\section*{How does the slow decay respond to iron and doping?}

Consider uniform p-type silicon containing iron, modelled by one level of density $N_t$ with electron occupation $f$. Let $c_n,c_p$ be the capture coefficients, $n_0,p_0$ the equilibrium carrier densities, and $n_1,p_1$ their values when the Fermi level lies at the trap level. Recombination at this level is the sole loss path. The microwave signal is taken as linear in the small excesses $\delta n,\delta p$, so its late decay shows the slower mode if that mode has nonzero weight.

\textbf{Pause.} What links $\delta n$, $\delta p$ and the trapped charge?

Neutrality gives $N_t\,\delta f=\delta p-\delta n$. Linearising the capture and emission rates then yields
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\delta n\\ \delta p\end{pmatrix}=-\begin{pmatrix}c_n[n_0+n_1+N_t(1-f_0)]&-c_n(n_0+n_1)\\-c_p(p_0+p_1)&c_p[p_0+p_1+N_tf_0]\end{pmatrix}\begin{pmatrix}\delta n\\ \delta p\end{pmatrix}.
\end{equation}
With $f_0=n_0/(n_0+n_1)=p_1/(p_0+p_1)$, the trace $S$ and determinant $P$ of the rate matrix are
\begin{align}
S&=c_n[n_0+n_1+N_t(1-f_0)]+c_p[p_0+p_1+N_tf_0],\\
P&=c_nc_pN_t[n_0+p_0+N_tf_0(1-f_0)].
\end{align}
The decay times are
\begin{equation}
\tau_{\rm slow}=\frac{S+\sqrt{S^2-4P}}{2P},\qquad \tau_{\rm fast}=\frac{2}{S+\sqrt{S^2-4P}}.
\end{equation}
Their sum is $S/P$. For $S^2\gg4P$, $\tau_{\rm fast}\approx1/S$ and $\tau_{\rm slow}\approx S/P$. As $N_t\to0$, $\tau_{\rm slow}$ approaches the Shockley--Read--Hall lifetime
\begin{equation}
\tau_{\rm SRH}=\frac{(n_0+n_1)/(c_pN_t)+(p_0+p_1)/(c_nN_t)}{n_0+p_0}.
\end{equation}

\subsection*{The question}

Start with $N_t=10^{12}\,\mathrm{cm^{-3}}$ and $p_0=10^{15}\,\mathrm{cm^{-3}}$ at 300 K. Predict the change in $\tau_{\rm slow}$ when:
\begin{enumerate}
\item $N_t$ doubles;
\item $p_0$ doubles;
\item $N_t$ rises by a factor of 100;
\item $p_0$ doubles in the sample of change 3.
\end{enumerate}
The acceptor density is adjusted to set $p_0$.

Assumed model parameters are $c_n=5 \times 10^{-7}\,\mathrm{cm^3/s}$, $c_p=10^{-8}\,\mathrm{cm^3/s}$, a level 0.4 eV above the valence band (degeneracy absorbed), and effective densities of states $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$ and $N_v=2 \times 10^{19}\,\mathrm{cm^{-3}}$. The compiled gap is 1.12 eV (Wing 2021). Boltzmann statistics give $n_1$, $p_1$ and $n_0$.

\subsection*{Reason first}

\textbf{Pause.} Which capture step is the bottleneck?

Neglecting $n_0+n_1$ makes the matrix triangular. With $f_0$ and $p_1/p_0$ also neglected, its rates are $c_nN_t$ and $c_pp_0$. The smaller rate sets $\tau_{\rm slow}$.

Initially $c_pp_0/(c_nN_t)=20$, so electron capture is slower. Change 1 halves $\tau_{\rm slow}$; change 2 leaves it nearly unchanged. In change 3 the order reverses: electrons are trapped quickly, then await holes. Thus $\tau_{\rm slow}$ falls by a factor of about 20, to $1/(c_pp_0)$. Change 4 halves it again.

\subsection*{Then calculate}

The full formulas give, with times in $\mu$s:

\begin{tabular}{lrrrr}
Case & $\tau_{\rm fast}$ & $\tau_{\rm slow}$ & $S/P$ & $\tau_{\rm SRH}$\\
Start & 0.0996 & 2.01 & 2.11 & 2.01\\
1 & 0.0996 & 1.00 & 1.10 & 1.00\\
2 & 0.0499 & 2.00 & 2.05 & 2.00\\
3 & 0.0201 & 0.0996 & 0.120 & 0.0201\\
4 & 0.0200 & 0.0499 & 0.0699 & 0.0200
\end{tabular}

All four predictions hold in this model. In change 3, $\tau_{\rm slow}$ is 4.96 times $\tau_{\rm SRH}$: reading the late decay as $\tau_{\rm SRH}$ would underestimate the trap density by that factor.

The slow decay time at $p_0=10^{15}$ and $2 \times 10^{15}\,\mathrm{cm^{-3}}$ is compared with $\tau_{\rm SRH}$ at the lower doping, as functions of $N_t$ at 300 K. At low $N_t$ the three curves nearly coincide and fall as $1/N_t$. Beyond $N_t\approx c_pp_0/c_n$ each $\tau_{\rm slow}$ levels off, at half the value for doubled $p_0$, while $\tau_{\rm SRH}$ keeps falling.

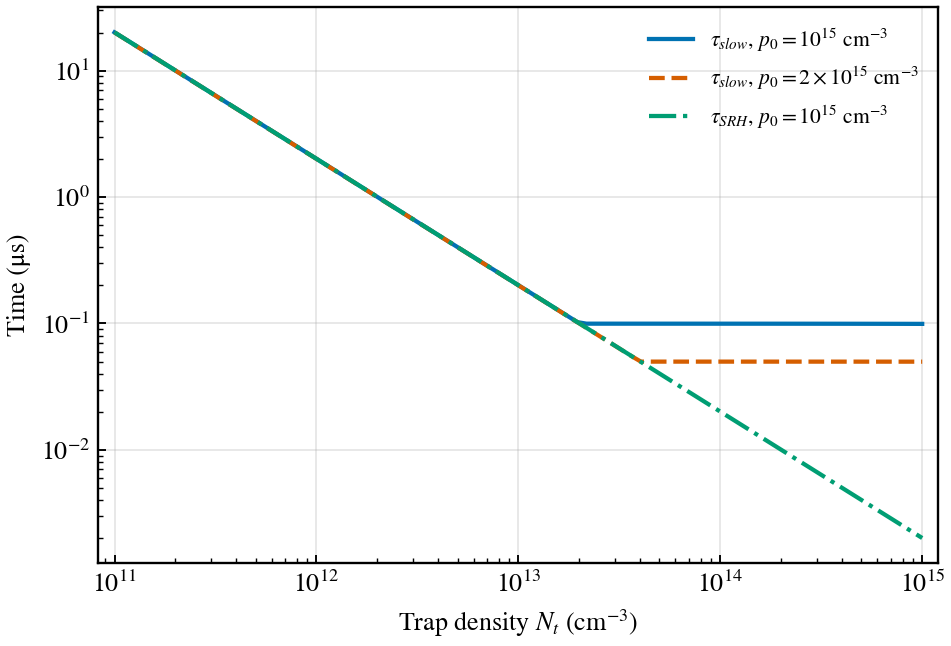

